# Acid variance with photon noise and generator depletion

I want the variance of the number of acid molecules that an exposure leaves in one voxel of a chemically amplified resist. Three things are random: the number of photoacid generators in the voxel, the number of photons it absorbs, and which generators those photons convert. I first obtain the variance in closed form, then reduce it for small photon noise and bound the term that the reduction drops.

## Premises and conventions

I write $\mathrm{E}[\cdot]$ for a mean and $\mathrm{Var}[\cdot]$ for a variance over an ensemble of voxels of equal size that receive the same nominal dose. A vertical bar marks quantities held fixed. The model has four premises.

1. **Generators.** The number $M$ of generators in the voxel before exposure is Poisson distributed with mean $G>0$.
2. **Photons.** The number $n$ of photons absorbed in the voxel is Poisson distributed with mean $N>0$ and is independent of $M$. The mean $N$ is proportional to the dose.
3. **First-order exposure.** Each absorbed photon converts each still intact generator with probability $q$, where $0<q<1$. The trials are independent, and $q$ is the same for every photon–generator pair in the voxel. This probability stands for the whole chain from absorption through secondary electrons to acid, so one photon can convert several generators.
4. **Counting.** A converted generator gives one acid molecule and is used up. Photons absorbed outside the voxel convert nothing inside it. I count the acid number $A$ at the end of the exposure, before any acid has moved or been neutralised.

I normalise the acid number by the mean generator number and define

$$
h=\frac{\mathrm{E}[A]}{G},\qquad \sigma_h^2=\frac{\mathrm{Var}[A]}{G^2}. \tag{1}
$$

Thus $h$ is the mean converted fraction, and $\sigma_h/h$ is the relative standard deviation of the acid number. Since the voxel volume is fixed, it is also the relative standard deviation of the acid concentration. The divisor in (1) is the constant $G$, so fluctuations of the generator loading count as part of $\sigma_h$.

I use two tools. The first is the generating function of a Poisson variable $K$ of mean $\mu$, which follows from the exponential series:

$$
\mathrm{E}[s^K]=\sum_{k=0}^{\infty}e^{-\mu}\frac{\mu^k}{k!}\,s^k=e^{\mu(s-1)}. \tag{2}
$$

Differentiating once and twice at $s=1$ gives $\mathrm{E}[K]=\mu$ and $\mathrm{E}[K(K-1)]=\mu^2$, hence $\mathrm{Var}[K]=\mu$. The second is the law of total variance, which holds for any variable of finite variance:

$$
\mathrm{Var}[A]=\mathrm{E}\big[\mathrm{Var}[A\mid n]\big]+\mathrm{Var}\big[\mathrm{E}[A\mid n]\big]. \tag{3}
$$

Its condition is met because $0\le A\le M$ and $M$ has a finite second moment.

## Step 1: conversion at a fixed photon number

I begin with a voxel that has absorbed $n$ photons. By premise 3 a given generator stays intact if it survives $n$ independent trials, each with survival probability $1-q$. Its probability of having been converted is therefore

$$
p(n)=1-(1-q)^n. \tag{4}
$$

One more photon raises this by $p(n+1)-p(n)=q\,[1-p(n)]$. The gain is proportional to the fraction still intact, which is the first-order law, and it shrinks as the generators are used up. This shrinking gain is what I mean by depletion.

At fixed $n$ the generators are converted independently of one another. At fixed $M$ and $n$ the acid number is then a sum of $M$ independent variables, each equal to 1 with probability $p$ and to 0 otherwise. It is binomial, with

$$
\mathrm{E}[z^A\mid M,n]=(1-p+pz)^M, \tag{5}
$$

mean $Mp$ and variance $Mp(1-p)$. Here and below $p$ is short for $p(n)$.

## Step 2: averaging over the generator number

Because $M$ is independent of $n$, it is still Poisson with mean $G$ when $n$ is held fixed. I can therefore average (5) over $M$ by using (2) with $\mu=G$ and $s=1-p+pz$:

$$
\mathrm{E}[z^A\mid n]=e^{Gp\,(z-1)}.
$$

This is again of the form (2), now with mean $Gp$. A generating function determines its distribution, so the acid number at fixed $n$ is Poisson, and

$$
\mathrm{E}[A\mid n]=Gp(n),\qquad \mathrm{Var}[A\mid n]=Gp(n). \tag{6}
$$

## Step 3: the mean converted fraction

Averaging the first of equations (6) over $n$ and comparing with (1) gives $h=\mathrm{E}[p]$. The mean survival probability follows from (2) with $\mu=N$ and $s=1-q$:

$$
\mathrm{E}[(1-q)^n]=e^{-Nq}.
$$

Hence

$$
h=1-e^{-u},\qquad u\equiv Nq=-\ln(1-h). \tag{7}
$$

The mean intact fraction decays exponentially with dose, and $u$ is the dose in units of the decay dose. Equation (7) lets me eliminate the microscopic probability through $q=-\ln(1-h)/N$. The requirement $0<q<1$ then says which pairs of $h$ and $N$ the model can describe: $0<h<1$ and $N>-\ln(1-h)$.

## Step 4: the variance in closed form

Inserting (6) into (3) gives

$$
\mathrm{Var}[A]=Gh+G^2V,\qquad V\equiv\mathrm{Var}[p]. \tag{8}
$$

To find $V$ I note that $p$ and $1-p=(1-q)^n$ have the same variance. The second moment of $1-p$ follows from (2) with $s=(1-q)^2$, for which $s-1=-2q+q^2$:

$$
\mathrm{E}[(1-q)^{2n}]=e^{-2Nq+Nq^2}.
$$

I subtract the squared mean $e^{-2Nq}$, which equals $(1-h)^2$ by (7), and obtain

$$
V=(1-h)^2\,(e^{x}-1),\qquad x\equiv Nq^2=\frac{[\ln(1-h)]^2}{N}. \tag{9}
$$

Dividing (8) by the squared mean acid number $(Gh)^2$ gives

$$
\left(\frac{\sigma_h}{h}\right)^2=\frac{1}{Gh}+\left(\frac{1-h}{h}\right)^2\left(e^{x}-1\right). \tag{10}
$$

No expansion has been made so far, so (10) holds for all values of $G$, $N$ and $q$ that the premises allow.

I can check (8) by counting pairs. The product $A(A-1)$ is the number of ordered pairs of distinct generators that are both converted. The voxel holds on average $\mathrm{E}[M(M-1)]=G^2$ ordered pairs. Both members of a pair see the same $n$, so both are converted with probability $\mathrm{E}[p^2]=h^2+V$. Then

$$
\mathrm{Var}[A]=G^2(h^2+V)+Gh-(Gh)^2=Gh+G^2V,
$$

in agreement with (8). This count also identifies $V$ as the covariance between the conversions of two different generators. Sharing one photon number correlates them, and the photon term is the sum of that covariance over all pairs.

## Step 5: small photon noise

The photon number enters (10) through $x=u^2/N$. Since the relative variance of $n$ is $1/N$, the quantity $x$ is the variance of the fluctuating exposure $qn$ about its mean $u$. By small photon noise I mean $x\ll1$, that is, $N\gg[\ln(1-h)]^2$.

To keep track of what the expansion drops, I write

$$
e^x-1=x\,(1+r),\qquad r=\sum_{k=1}^{\infty}\frac{x^k}{(k+1)!}.
$$

All terms of $r$ are positive, so $r$ exceeds its first term $x/2$. For $k\ge1$ I have $(k+1)!\ge2\,(k-1)!$, with strict inequality from $k=2$ on, so the series is smaller than $(x/2)\sum_{k\ge1}x^{k-1}/(k-1)!$. Together these give

$$
\frac{x}{2}<r<\frac{x}{2}\,e^{x}. \tag{11}
$$

Dropping $r$ and inserting $x$ from (9) into (10), I reach the result:

$$
\boxed{\;\left(\frac{\sigma_h}{h}\right)^2\simeq\frac{1}{Gh}+\frac{1}{N}\left[\frac{(1-h)\ln(1-h)}{h}\right]^2\;} \tag{12}
$$

It holds under premises 1 to 4 with $x\ll1$, and it needs no condition on the size of $G$. The photon term of (10) is $1+r$ times that of (12), while the first terms are identical. Equation (12) therefore lies below (10), by a fraction of the total that is smaller than $r$.

## Step 6: what the two terms contain

### The photon term

I define the depletion factor $f$ as the logarithmic slope of the mean response at fixed $q$. From (7), $dh/d\ln N=u\,e^{-u}$, so

$$
f\equiv\frac{d\ln h}{d\ln N}=\frac{u}{e^u-1}=-\frac{(1-h)\ln(1-h)}{h}. \tag{13}
$$

The bracket in (12) is $-f$, and the result takes the form

$$
\left(\frac{\sigma_h}{h}\right)^2\simeq\frac{1}{Gh}+\frac{f^2}{N}. \tag{14}
$$

The photon term is thus the square of the relative photon fluctuation $1/\sqrt N$ multiplied by the slope $f$. The reciprocal $1/f=\sum_{k\ge0}u^k/(k+1)!$ starts at 1 and increases without bound as $u$ grows. It follows that $f$ falls monotonically from 1 at $h\to0$ to 0 at $h\to1$. Depletion reduces the share of the photon fluctuation that reaches the acid number, because a voxel that absorbs extra photons has fewer intact generators left for them to convert.

### The chemical term

The term $1/(Gh)$ is the reciprocal of the mean acid number, and I call it the chemical term. To separate its sources I apply the law of total variance to $M$ at fixed $n$, using the binomial mean and variance from Step 1:

$$
\mathrm{Var}[A\mid n]=Gp(1-p)+Gp^2.
$$

The first part comes from the randomness of the individual conversions, and the second from the randomness of the loading. Averaged over $n$, they become $G[h(1-h)-V]$ and $G[h^2+V]$, whose sum is $Gh$. The loading noise thus restores what the binomial factor $1-p$ takes away, and this is why the chemical term carries no factor $1-h$.

If every voxel held the same whole number $G$ of generators, the loading part would be absent and the other parts unchanged:

$$
\mathrm{Var}[A]_{\text{fixed loading}}=Gh(1-h)+G(G-1)V. \tag{15}
$$

### Which term is larger

Let $Y=Gh/N$ be the mean acid number divided by the mean number of absorbed photons. Multiplying (14) by $Gh$ gives the Fano factor, the ratio of variance to mean:

$$
\frac{\mathrm{Var}[A]}{\mathrm{E}[A]}\simeq1+Yf^2. \tag{16}
$$

The product $Yf^2$ is the ratio of the photon term to the chemical term. Within (14), photon noise is the larger contribution when $Yf^2>1$ and the smaller when $Yf^2<1$.

## Step 7: two limits as checks

**No depletion.** I let $G\to\infty$ and $q\to0$ at fixed $N$ and fixed $Y_0=Gq$. Then $h\to0$, $x\to0$, $f\to1$ and $Gh\to NY_0$, so (10) tends to

$$
\frac{1}{N}\left(1+\frac{1}{Y_0}\right).
$$

I can obtain this limit separately. Without depletion each photon makes an independent Poisson number of acids with mean $Y_0$, so the mean and the variance of $A$ at fixed $n$ both equal $nY_0$. Equation (3) gives $\mathrm{Var}[A]=NY_0+NY_0^2$, and division by $(NY_0)^2$ reproduces the limit.

**Full conversion.** I let $N\to\infty$ at fixed $q$ and $G$. Here $x=Nq^2$ grows, so I use the closed form. Equation (9) reads $V=e^{-Nq(2-q)}-e^{-2Nq}$, which tends to zero, while $h\to1$. The relative variance tends to $1/G$. This agrees with premise 1, since $A=M$ once every generator has been converted.

## Step 8: the noise expressed as a dose error

To compare the acid noise with a change of dose, I define $\varepsilon$ as the relative dose change that shifts $h$ by $\sigma_h$ along the tangent of the mean response:

$$
\varepsilon\equiv\frac{\sigma_h}{dh/d\ln N}=\frac{1}{f}\,\frac{\sigma_h}{h}.
$$

Dividing (14) by $f^2$ and using $1/(hf^2)=e^u(e^u-1)/u^2$, which follows from (7) and (13), I find

$$
\varepsilon^2\simeq\frac{1}{N}+\frac{1}{Ghf^2}=\frac{1}{N}+\frac{e^{2u}-e^{u}}{Gu^2}. \tag{17}
$$

The depletion factor has cancelled from the photon term. Depletion lowers the response to a photon fluctuation and the response to an intended dose change by the same factor, so the photon contribution to the equivalent dose error remains $1/\sqrt N$. The chemical contribution to $\varepsilon$ is the chemical part of $\sigma_h/h$ enlarged by $1/f$.

## Numerical illustration

I take a model voxel of an extreme-ultraviolet (EUV) resist, a cube of edge 10 nm, with $G$ = 200 generators and $N$ = 50 absorbed photons on average, exposed to $h$ = 0.3. The edge length enters through these counts, which correspond to 0.20 generators and 0.050 absorbed photons per cubic nanometre.

Equation (7) gives $u$ = 0.357 and $q$ = 0.00713, which lies in the allowed interval. The mean acid number is $Gh$ = 60, so $Y$ = 1.2. The expansion parameter is $x$ = 0.00254, and (11) places $r$ between 0.001272 and 0.001275. The depletion factor from (13) is $f$ = 0.832, with $f^2$ = 0.693. The terms of (12) are as follows.

| Contribution | Relative variance | Its square root (%) | Share of the variance (%) |
|---|---|---|---|
| Chemical, $1/(Gh)$ | 0.0167 | 12.9 | 54.6 |
| Photon, $f^2/N$ | 0.0139 | 11.8 | 45.4 |
| Sum | 0.0305 | 17.5 | 100 |

To five figures, (12) gives a relative variance of 0.030519 and the closed form (10) gives 0.030537. The Fano factor (16) is 1.83. With the loading fixed, (15) would give a relative standard deviation of 16.0 %.

Setting $f=1$ would make the photon term 0.0200, larger than the chemical term, and would raise $\sigma_h/h$ to 19.1 %. With depletion the ratio of the two terms is $Yf^2$ = 0.831, so the photon term is the smaller one, although the voxel absorbs fewer photons than it makes acids. The equivalent dose error from (17) is $\varepsilon$ = 21.0 %, compared with 14.1 % from the photon count alone.

Photon noise is the larger contribution at low dose, but depletion pulls it ever further below $1/N$, and it drops under the chemical term near $N$ = 33. The figure shows the two terms of (14) and the closed form (10) as I vary the dose at fixed $G$ = 200 and $q$ = 0.00713, so that $h$ rises with $N$ according to (7). At high dose the relative variance levels off towards $1/G$, the loading noise that no exposure removes.

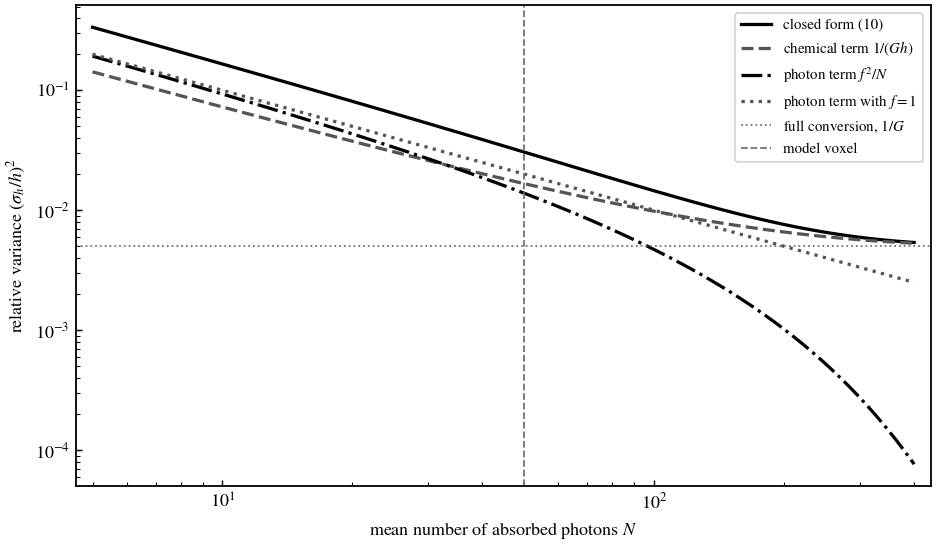

The voxel therefore holds on average 60 acid molecules with a standard deviation of 10.5, which corresponds to $\sigma_h$ = 0.0524 and $\sigma_h/h$ = 17.5 %.